Volkov propagator and the intensity-dependent mass shell

Conventions. Units have ħ = c = 1, the metric is (+,−,−,−), and {γ^μ, γ^ν} = 2g^μν. A Dirac particle of mass m and signed charge e moves in a prescribed classical plane wave and couples to no other field. The wave vector is k = ω(1,0,0,1) and the phase is φ = k·x = ω(t − z). The potential is written

b^μ = eA^μ = m(0, a(φ), 0),

where a is a real, dimensionless, continuous and piecewise smooth two-component vector transverse to z. Products of transverse vectors are Euclidean, so b² = −m²a², while k² = k·b = 0. With Π = i∂ − b, the Dirac equation is (γ·Π − m)ψ = 0.

For two points x and x′ put Δ = x − x′ and θ = k·Δ = φ − φ′. Angle brackets mean the average over the phase interval between them:

⟨f⟩ = (1/θ) ∫ f(η) dη, from η = φ′ to η = φ.

Momenta are decomposed as p = λk + κℓ + p⊥, with the null vector ℓ = (1,0,0,−1)/(2ω). Since k·ℓ = 1,

κ = k·p, p² = 2λκ − p⊥², d⁴p = dλ dκ d²p⊥.

Momentum integrals are defined by omitting a strip around κ = 0, symmetric in κ, whose width then goes to zero.

Problem 1. The Ritus matrices work off the mass shell too.

Define

N = (γ·k)(γ·b)/(2κ),
Φ_p(x) = −p·x − ∫₀^φ dη (2p·b − b²)/(2κ),
E_p(x) = (1 + N) exp(iΦ_p).

Find Ē_p = γ⁰E_p†γ⁰, and show for any p with κ ≠ 0 that

(γ·Π) E_p = E_p (γ·p). (1)

Solution. The matrix γ·k squares to zero and anticommutes with γ·b. Hence (γ·k)N = 0 and N(φ)N(φ′) = 0, so 1 − N is the inverse of 1 + N. The Dirac adjoint reverses the two factors of N and thereby changes its sign:

Ē_p = (1 − N) exp(−iΦ_p).

Acting on the exponential, Π produces the kinetic momentum

K(φ) = p − b + k(2p·b − b²)/(2κ). (2)

In its square the terms containing b cancel, leaving K² = p². The derivative of the matrix factor contributes i(γ·k) dN/dφ, which vanishes. Anticommuting γ·p through N gives

[N, γ·p] = (p·b/κ) γ·k − γ·b,
N(γ·p)N = b² (γ·k)/(2κ).

The first line minus the second, added to γ·p, is (1 + N)(γ·p)(1 − N), and by (2) this equals γ·K. Therefore (γ·K)(1 + N) = (1 + N)(γ·p), which is (1). The condition p² = m² was not used, so (1) may be applied under an integral over all four components of p.

Problem 2. The missing step is completeness.

Show that

S(x,x′) = ∫ d⁴p/(2π)⁴ E_p(x) [i(γ·p + m)/(p² − m² + i0)] Ē_p(x′) (3)

satisfies (γ·Π − m)S = iδ⁴(Δ).

Solution. By (1), the operator γ·Π − m passes through E_p and becomes γ·p − m, which cancels the denominator against γ·p + m. What remains is i times the integral of E_p(x)Ē_p(x′). Because N(φ)N(φ′) = 0,

E_p(x)Ē_p(x′) = [1 + B/(2κ)] exp(iΨ), (4)
B = (γ·k) γ·[b(φ) − b(φ′)],
Ψ = −p·Δ − θ(2p·⟨b⟩ − ⟨b²⟩)/(2κ).

Neither κ nor p·⟨b⟩ contains λ. The whole dependence of (4) on λ is thus the factor exp(−iλθ), whose integral is 2πδ(θ). At θ = 0 both B and the second term of Ψ vanish, and the integrand is the free exp(−ip·Δ). It follows that

∫ d⁴p/(2π)⁴ E_p(x)Ē_p(x′) = δ⁴(Δ),

which proves the claim. The prescription +i0 selects the Green function that becomes the free Feynman propagator at a = 0. Equation (3) is the Volkov propagator.

Problem 3. The denominator contains m, so where does M come from?

Write S = (γ·Π + m)G and find the integration variable that makes the phase in G linear.

Solution. By (1), G is the integral of (4) times i/(p² − m² + i0). Take as new variable the average of (2),

P = ⟨K⟩ = p − ⟨b⟩ + k(2p·⟨b⟩ − ⟨b²⟩)/(2κ).

Then Ψ = −(P + ⟨b⟩)·Δ. The map from p to P leaves κ fixed, shifts p⊥ by a constant, and shifts λ by a function of κ and p⊥. Its Jacobian matrix is triangular with determinant 1. Squaring gives

P² = p² + ⟨b⟩² − ⟨b²⟩.

The cancellation that gave K² = p² is now incomplete, because the square of an average differs from the average of the square. With b² = −m²a² we obtain p² − m² = P² − M², where

M² = m²(1 + ⟨a²⟩ − ⟨a⟩²). (5)

Consequently

G = exp(−i⟨b⟩·Δ) ∫ d⁴P/(2π)⁴ exp(−iP·Δ) [1 + B/(2κ)] i/(P² − M² + i0). (6)

The shift in (5) is a variance, ⟨(a − ⟨a⟩)²⟩. Hence M ≥ m, with equality when a is constant over the interval, and M is symmetric in the two ends. The term −⟨a⟩² makes M invariant under the gauge change a → a + constant.

Since M, B and ⟨b⟩ depend on φ and φ′, the integrand of (6) is not the Fourier transform of G. The condition P² = M² therefore does not by itself locate a pole in momentum space.

Problem 4. The proper-time integral has a factor 1/κ to dispose of.

Carry out the momentum integral in (6).

Solution. Introduce the proper-time parameter s through

i/(P² − M² + i0) = ∫₀^∞ ds exp[is(P² − M² + i0)].

Completing the square gives sP² − P·Δ = s(P − Δ/(2s))² − Δ²/(4s). The time component yields a Fresnel integral √(π/s) exp(iπ/4), and each space component yields its complex conjugate. Together,

∫ d⁴P/(2π)⁴ exp(isP² − iP·Δ) = −i exp(−iΔ²/(4s))/(16π²s²).

For the term with B, decompose P along k, ℓ and the transverse plane. The exponent contains λ in the form iλ(2sκ − θ), so the λ integral fixes κ = θ/(2s). The factor 1/(2κ) may thus be replaced by s/θ and taken outside. The result is

G = −[i/(16π²)] exp(−i⟨b⟩·Δ) ∫₀^∞ (ds/s²) [1 + sB/θ] exp[−isM² − iΔ²/(4s)], (7)

with S = (γ·Π + m)G. The replacements M² → M² − i0 and Δ² → Δ² − i0 define the upper and lower ends of the integral. At θ = 0 the ratio B/θ means its limit (γ·k)(γ·db/dφ).

The phase φ varies linearly along the straight line from x′ to x, so ⟨b⟩·Δ is the line integral of eA along that line. The wave thus enters (7) in three places: this gauge phase, the spin term sB/θ, and the mass M. The derivative in γ·Π acts on all three.

Problem 5. The poles of a periodic wave.

For the infinite wave a = a₀ε sin φ, with ε a transverse unit vector, find the poles in momentum space and compare them with (5).

Solution. Now p·b = −ma₀(ε·p⊥) sin φ, and the integral in Φ_p gives

Φ_p = −Q·x − u cos φ + v sin 2φ + u,
Q = p + m²a₀² k/(4κ), u = ma₀(ε·p⊥)/κ, v = m²a₀²/(8κ).

The part of the integral that grows linearly with φ has gone into the quasi-momentum Q. Its square obeys p² − m² = Q² − m∗², with

m∗² = m²(1 + a₀²/2). (8)

Here a₀²/2 is the average of a² over one period, and the average of a over a period is zero. The constant phase u cancels between E_p and Ē_p and is dropped. The remaining factor is periodic:

E_p = exp(−iQ·x) Σ_n C_n exp(inφ).

Since N is traceless, the Jacobi–Anger expansion in Bessel functions gives

(1/4) tr C_n = Σ_j (−i)^(n−2j) J_(n−2j)(u) J_j(v),

with all sums running over the integers. Insert the series into (3), change from p to Q, again with unit Jacobian, and put q = Q − nk in each term:

S = Σ_(n,n′) ∫ d⁴q/(2π)⁴ exp[−iq·Δ + i(n − n′)φ′] C_n i(γ·p + m) C̄_n′ / [(q + nk)² − m∗² + i0].

Here C̄ = γ⁰C†γ⁰ and p = q + nk − m²a₀²k/(4κ). The coordinates now occur in plane-wave factors alone, so this is a Fourier representation. Its poles lie at

(q + nk)² = m∗² = m²(1 + ⟨a²⟩), (9)

with the average taken over one period.

For the comparison write M² = m²(1 + a₀²V), σ = (φ + φ′)/2 and h = θ/2. Integration gives ⟨sin⟩ = sin σ (sin h)/h and ⟨sin²⟩ = 1/2 − cos 2σ (sin θ)/(2θ). Hence

V = 1/2 − (sin θ)/(2θ) − g sin²σ, (10)
g = (sin h/h)² − (sin θ)/θ = sin h (sin h − h cos h)/h².

Thus M = m∗ when θ is a nonzero multiple of 2π, and M → m∗ as |θ| → ∞. In the opposite limit θ → 0, V vanishes and M → m.

Problem 6. In a single cycle both end phases matter.

Let a = a₀ε sin φ for 0 ≤ φ ≤ 2π and a = 0 elsewhere. Find M for all pairs of end phases, and find its largest value.

Solution. By symmetry take φ > φ′. The integrals of a and a² run over the overlap of the interval with the pulse, but they are divided by the full length θ. There are four cases.

(a) Both ends lie before the pulse, or both behind it. Then V = 0.

(b) Both ends lie inside. Then (10) holds.

(c) One end lies inside. For φ′ < 0 < φ ≤ 2π,

V = (2φ − sin 2φ)/(4θ) − (1 − cos φ)²/θ². (11)

The reflection η → 2π − η reverses the sign of a and preserves the variance. The case 0 ≤ φ′ < 2π < φ therefore follows from (11) with φ replaced by 2π − φ′ at fixed θ.

(d) The interval encloses the pulse. The integral of a vanishes and that of a² is πa₀², so

V = π/θ. (12)

To find the maximum, define f(y) = 1/2 − (sin y)/(2y). In case (b) we have 0 < h ≤ π. There sin h − h cos h is positive, since it starts at zero and has derivative h sin h. So g ≥ 0 and V ≤ f(θ), with equality for the centred interval σ = π. In case (c), dropping the negative term of (11) and using θ > φ gives V ≤ f(2φ). In case (d), V ≤ 1/2.

For y ≤ 2π, f exceeds 1/2 between π and 2π, where its stationary point is the root y₀ = 4.493 of tan y = y. Beyond 2π, f ≤ 1/2 + 1/(4π), which is less than f(y₀) = 0.6086. The largest mass over all pairs of ends is therefore given by

M²_max = m²(1 + 0.6086 a₀²),

reached at φ′ = π − y₀/2 and φ = π + y₀/2. It exceeds the mass (8) of the infinite wave of equal amplitude.

The peak at θ = y₀ reaches M/m = 1.539 in the plot, which shows M against the length of the interval for a₀ = 1.5 and the fixed midpoints σ = π and σ = π/2. For either midpoint the single cycle gives the same mass as the infinite wave until one end leaves the pulse. Once the interval encloses the pulse, its two curves merge and fall toward m according to (12), while those of the infinite wave oscillate about m∗ with decreasing amplitude.

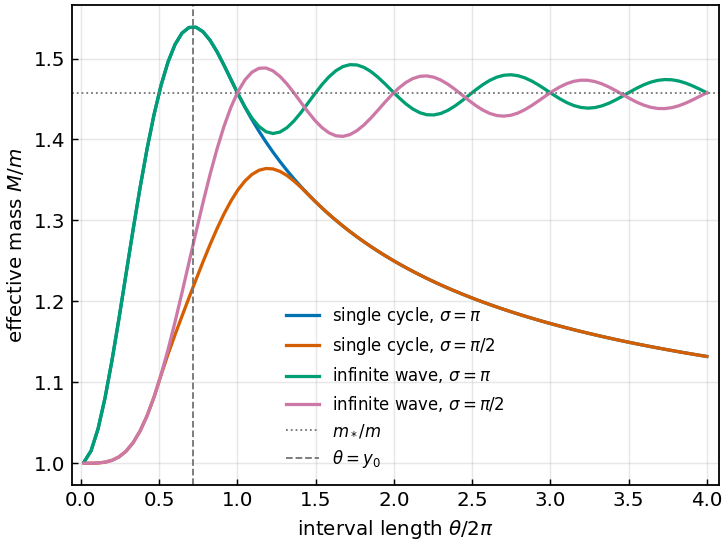

Problem 7. What the pulse leaves behind.

An electron meets this pulse with a₀ = 1.5 and wavelength 2π/ω = 800 nm. Tabulate M, and find what survives of the mass shift when x′ lies before the pulse and x behind it.

Solution. Equations (10) to (12) give:

φ′ = 0, φ = π: V = 0.095, M/m = 1.101
φ′ = π/2, φ = 3π/2: V = 0.500, M/m = 1.458
φ′ = −π/2, φ = π/2: V = 0.149, M/m = 1.155
φ′ = π − y₀/2, φ = π + y₀/2: V = 0.609, M/m = 1.539
φ′ = −π, φ = 3π: V = 0.250, M/m = 1.250
φ′ = −9π, φ = 11π: V = 0.050, M/m = 1.055

The first three intervals share the length θ = π and have three different masses, so M is not a function of φ − φ′. The infinite wave has m∗/m = 1.458.

By (12), M → m as the ends recede from the pulse. The extra phase in (7) nevertheless stays finite at fixed κ, because s = θ/(2κ):

δ = s(M² − m²) = πm²a₀²/(2κ).

Equation (3) gives the same phase directly. Before the pulse Ē_p = exp(ip·x′), and behind it E_p = exp(−ip·x − iδ), so

S = ∫ d⁴p/(2π)⁴ exp(−ip·Δ − iδ) i(γ·p + m)/(p² − m² + i0).

Between these regions the pole lies on the free shell p² = m², and the intensity enters through δ.

Consider a wave packet that follows x = τp before the pulse, with τ a parameter along its path. Since ∂δ/∂p^μ = −δk_μ/κ, stationary phase puts it on x = τp + δk/κ afterwards. For an electron initially at rest κ = mω, so δ = πma₀²/(2ω), and the displacement along z is δ/m = πa₀²/(2ω). With m = 511 keV and ω = 1.55 eV, the single cycle leaves the phase δ = 1.17 × 10⁶ rad and moves the electron by 450 nm in the direction of propagation.